# A third particle and the field that reaches particle 2

**Claim:** "A third particle gives the field a second route from 1 to 2, so more field arrives."

Follow the field of one thermally excited dipole in sphere 1. The three identical spheres, of radius $a$ and centre spacing $d$, are modelled as point dipoles of a doped semiconductor in a magnetic field $B$. The field can reach sphere 2 directly, or polarize sphere 3, whose own field then reaches 2. We track $e_-$, one of the two circular polarizations in the plane.

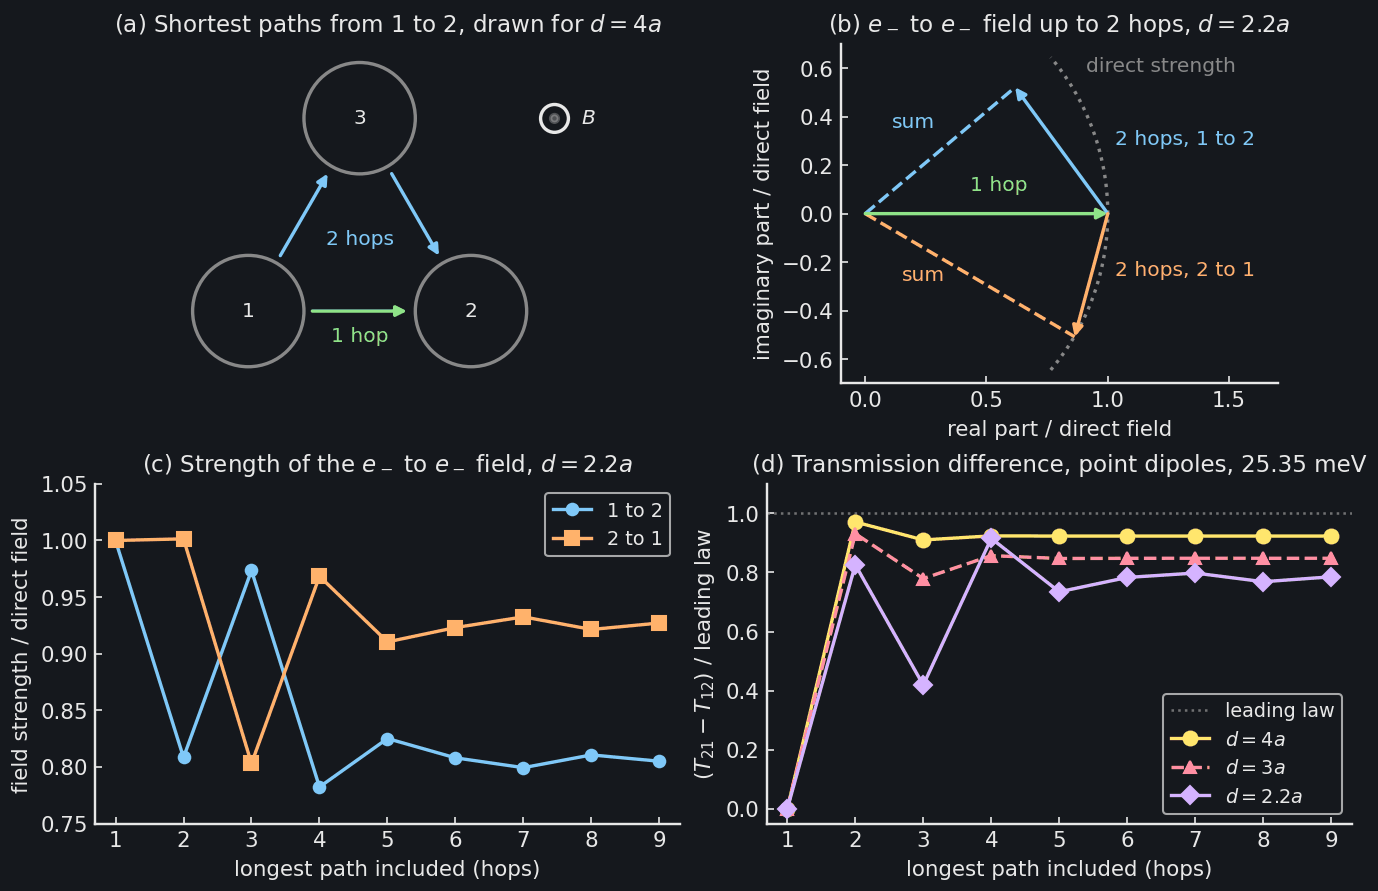

**What limits it:** panel (b). The green arrow is the direct field. The blue solid arrow, the detour through 3, starts at its tip and leans back to the left. The sum ends near $(0.62,\ 0.52)$, so its length is

$$\sqrt{0.62^2+0.52^2}\approx0.81.$$

The second route has removed about a fifth of the field strength.

The backward lean comes mainly from a detour that switches to the other circular polarization at sphere 3 and back again at 2. The bond directions turn this contribution by $120^\circ$, and the delayed response of sphere 3 turns it further.

Now send the field from 2 to 1. The bond directions turn the detour by $120^\circ$ the other way, but the material's delay keeps its sign. The orange detour is therefore not a mirror image of the blue one. Compare the tip of its sum with the dotted arc: a detour about half as strong as the direct field has changed the phase, and what has it done to the strength?

The field keeps bouncing. In panel (c), three-hop paths swap the order of the two directions, and four-hop paths swap it back. By nine hops both curves have nearly settled. The fair comparison is spheres 1 and 2 alone, which also bounce the field between them. The same model then gives about 1.05 either way, at the panel's top edge. Both curves end below it. At $d=2.2a$ the spheres almost touch, so point dipoles show the interference but not reliable values for real spheres.